# Harriman orbitals and the March–Young bound on a ring

## Problem

A model semiconductor wire is closed into a ring of circumference $L$ = 100 nm. Its electrons move along one coordinate, $0\le x\le L$, in a parabolic band with an assumed effective mass $m$ = 0.2 $m_e$. All energies below belong to this model. The electrons have the same spin, so each spatial orbital holds at most one. No magnetic flux threads the ring, and orbitals are periodic: $\psi(L)=\psi(0)$.

Let $n(x)$ be a positive, periodic, continuously differentiable density with $\int_0^L n\,dx=N$. Its non-interacting kinetic energy is defined by the constrained search

$$T_s[n]=\inf_{\Phi\to n}\ \frac{\hbar^2}{2m}\sum_{i=1}^{N}\int_0^L|\psi_i'|^2\,dx ,\tag{1}$$

where $\Phi$ runs over Slater determinants of $N$ orthonormal periodic orbitals with $\sum_i|\psi_i|^2=n$. A prime denotes $d/dx$. The Harriman equidensity orbitals are

$$\phi_k(x)=\sqrt{\frac{n(x)}{N}}\;e^{ikf(x)},\qquad f(x)=\frac{2\pi}{N}\int_0^x n(y)\,dy .\tag{2}$$

1. Show that orbitals whose labels $k$ differ by integers are orthonormal and that $N$ of them reproduce $n$. Which labels does the ring allow?
2. Derive an upper bound on $T_s[n]$ from $N$ consecutive labels.
3. Show that the bound equals $T_s$ for a uniform density, and evaluate it for $N$ = 5.
4. Find $T_s$ for a uniform density with $N$ = 6, and compare it with the energy obtained from labels centred on zero.
5. For $N$ = 5, enclose $T_s$ between two bounds when the density is $n=(N/L)[1+a\cos(2\pi x/L)]$ with $a$ = 0.5.

## Solution

### 1. Orthonormality, density and allowed labels

Since $f'=2\pi n/N>0$, the dimensionless phase $f$ rises monotonically from $0$ to $2\pi$ around the ring. It can therefore serve as the integration variable, with $(n/N)\,dx=df/2\pi$. For integer $l-k$,

$$\int_0^L\phi_k^*\phi_l\,dx=\int_0^L\frac{n}{N}\,e^{i(l-k)f}\,dx=\frac{1}{2\pi}\int_0^{2\pi}e^{i(l-k)f}\,df=\delta_{kl}.$$

Each orbital has $|\phi_k|^2=n/N$, so a determinant of any $N$ distinct ones has the density $n$.

Orthonormality restricts the differences of the labels, while the boundary condition restricts the labels themselves. From (2), $\phi_k(L)=e^{2\pi ik}\phi_k(0)$, so a periodic orbital needs an **integer** $k$. With integer labels the determinant takes part in the search (1). Every density of the stated class is thus $N$-representable by a single determinant, and the kinetic energy of that determinant bounds $T_s[n]$ from above.

### 2. The upper bound

Differentiating (2) gives

$$\phi_k'=\frac{e^{ikf}}{\sqrt N}\left[(\sqrt n)'+ikf'\sqrt n\right].$$

The first term in the bracket is real and the second imaginary, so the squared modulus has no cross term:

$$|\phi_k'|^2=\frac1N\left[(\sqrt n)'\right]^2+\frac{4\pi^2k^2}{N^3}\,n^3 .$$

Define the von Weizsäcker energy and the one-dimensional Thomas–Fermi energy of same-spin fermions,

$$T_W=\frac{\hbar^2}{2m}\int_0^L\frac{(n')^2}{4n}\,dx,\qquad T_{TF}=\frac{\pi^2\hbar^2}{6m}\int_0^L n^3\,dx .$$

Both integrals have the dimension length$^{-2}$, and $\hbar^2/m$ has the dimension energy × length$^2$. Summing over the occupied labels gives the kinetic energy of the determinant,

$$T_\Phi=T_W+\frac{12}{N^3}\Big(\sum_k k^2\Big)\,T_{TF}.\tag{3}$$

Take $N$ consecutive labels with mean $k_c$, namely $k=k_c+j-(N-1)/2$ for $j=0,\dots,N-1$. Their deviations from the mean sum to zero, and

$$\sum_k k^2=Nk_c^2+\frac{N(N^2-1)}{12}.$$

Hence

$$T_\Phi=T_W+\left(1-\frac{1}{N^2}+\frac{12k_c^2}{N^2}\right)T_{TF},\tag{4}$$

and the best choice is the smallest allowed $|k_c|$.

For odd $N$, the labels centred on zero are integers. Setting $k_c=0$ gives the **March–Young bound**

$$T_s[n]\le T_W+\frac{\pi^2\hbar^2}{6m}\left(1-\frac{1}{N^2}\right)\int n^3\,dx .\tag{5}$$

For even $N$, integer labels have a half-integer mean. The best choice is $k_c=\pm\tfrac12$, which gives

$$T_s[n]\le T_W+\frac{\pi^2\hbar^2}{6m}\left(1+\frac{2}{N^2}\right)\int n^3\,dx .\tag{6}$$

On the infinite line, the integral defining $f$ starts at $-\infty$, and $f$ again runs from $0$ to $2\pi$. The steps above carry over, but no periodicity condition restricts $k$, so half-integer labels are allowed. On the line, (5) therefore holds for odd and even $N$, provided that its integrals are finite.

### 3. Equality for the uniform density

For $n=N/L$ we have $T_W=0$, $\int n^3dx=N^3/L^2$ and $f=2\pi x/L$. The Harriman orbitals become the plane waves

$$\chi_k=\frac{e^{2\pi ikx/L}}{\sqrt L},$$

with kinetic energies $\varepsilon k^2$, where $\varepsilon=2\pi^2\hbar^2/(mL^2)$. In this unit $T_{TF}=\varepsilon N^3/12$.

To prove equality we need a matching lower bound. Expand the orbitals of an arbitrary determinant in the complete set $\chi_k$, with $k$ running over all integers, and define the occupations

$$w_k=\sum_{i=1}^N|\langle\chi_k|\psi_i\rangle|^2 .$$

Bessel's inequality gives $0\le w_k\le1$, and Parseval's theorem gives $\sum_k w_k=N$. The kinetic energy is $T=\varepsilon\sum_k k^2w_k$.

Let $S$ be a set of $N$ integers with the smallest squares, and let $J^2$ be the largest square in $S$. Using $\sum_k w_k=N$,

$$\frac{T}{\varepsilon}-\sum_{k\in S}k^2=\sum_{k\in S}(J^2-k^2)(1-w_k)+\sum_{k\notin S}(k^2-J^2)\,w_k .$$

No term on the right is negative. For any density of the stated class, it follows that

$$T_s[n]\ge\varepsilon\sum_{k\in S}k^2 .\tag{7}$$

The labels chosen for (5) and (6) form just such a set $S$. For the uniform density the upper and lower bounds therefore coincide:

$$T_s=\begin{cases}\varepsilon\,N(N^2-1)/12, & N\text{ odd},\\ \varepsilon\,N(N^2+2)/12, & N\text{ even}.\end{cases}\tag{8}$$

For $N$ = 5 the quantities in (5) are:

- $\hbar^2/m$ = 381.0 meV nm²
- $n=N/L$ = 0.0500 nm⁻¹
- $\int n^3dx$ = 0.0125 nm⁻²
- $1-1/N^2$ = 0.960

Multiplying them gives

$T_s=(\pi^2/6)$ × 381.0 meV nm² × 0.960 × 0.0125 nm⁻² = **7.52 meV**.

As a check, the occupied labels $k=0,\pm1,\pm2$ have $\sum k^2=10$. With $\varepsilon$ = 0.752 meV, the sum of their levels is $10\varepsilon$ = 7.52 meV.

### 4. An even number of electrons

For $N$ = 6 the density is 0.0600 nm⁻¹ and $\int n^3dx$ = 0.0216 nm⁻², so $T_{TF}$ = 13.5 meV. The occupied labels are $0,\pm1,\pm2$ and one of $\pm3$. By (8),

$T_s=(1+2/N^2)\,T_{TF}=19\varepsilon$ = **14.3 meV**.

The centred labels $\pm\tfrac12,\pm\tfrac32,\pm\tfrac52$ would give the right-hand side of (5), which is 13.2 meV. This lies below $T_s$ by $N\varepsilon/4$ = 1.13 meV. The half-integer orbitals are orthonormal and reproduce the density, but they change sign once around the ring and so lie outside the search (1). For periodic orbitals, the condition that $N$ be odd cannot be dropped from (5).

Equation (8) also shows that $T_s/T_{TF}$ for the uniform ring is $1-1/N^2$ for odd $N$ and $1+2/N^2$ for even $N$. Both ratios tend to 1 as $N\to\infty$.

### 5. A modulated density

Put $\theta=2\pi x/L$, so that $n=(N/L)(1+a\cos\theta)$ with $|a|<1$, and $f=\theta+a\sin\theta$. The integrand of $T_W$ contains

$$\frac{a^2\sin^2\theta}{1+a\cos\theta}=1-a\cos\theta-\frac{1-a^2}{1+a\cos\theta}.$$

Over one period, $1/(1+a\cos\theta)$ has the mean $1/\sqrt{1-a^2}$, and $(1+a\cos\theta)^3$ has the mean $1+\tfrac32a^2$. Therefore

$$T_W=\frac{N\varepsilon}{4}\left(1-\sqrt{1-a^2}\right),\qquad \int_0^L n^3\,dx=\frac{N^3}{L^2}\left(1+\tfrac32a^2\right).$$

For $N$ = 5 and $a$ = 0.5, these give $T_W$ = 0.126 meV and $\int n^3dx$ = 0.0172 nm⁻². The second term of (5) is then 10.34 meV. The sum of the two terms is the upper bound, and (7) supplies the lower one:

**7.52 meV ≤ $T_s$ ≤ 10.47 meV.**

As $a\to0$, $T_W$ vanishes and $\int n^3dx$ returns to $N^3/L^2$, so the interval closes on the uniform result (8).

How tightly do the two bounds enclose $T_s$ as the modulation grows? The plot shows them against $a$ for $N$ = 5, $L$ = 100 nm and $m$ = 0.2 $m_e$: they meet at $a=0$ and then separate, because the upper bound (5) rises while the lower bound (7) stays constant. Most of the widening comes from the second term of (5), which grows as $1+\tfrac32a^2$, and $T_W$, the gap between the two rising curves, adds little.

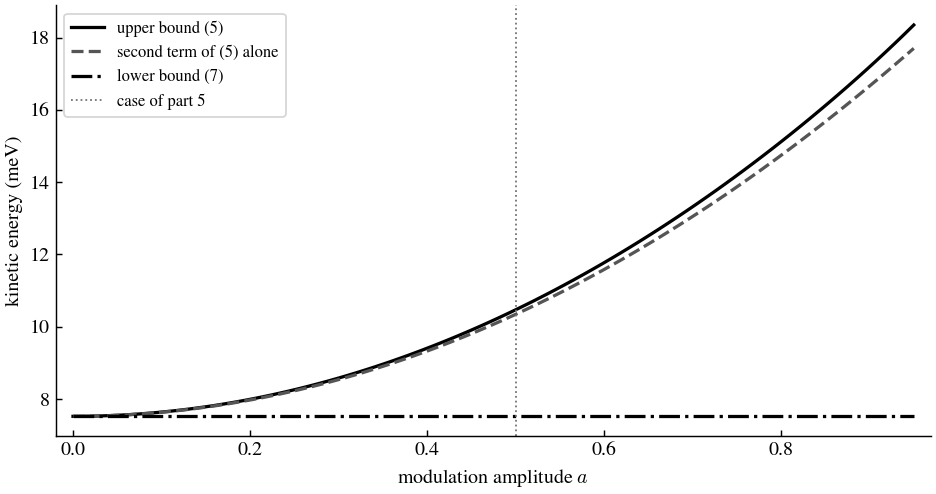

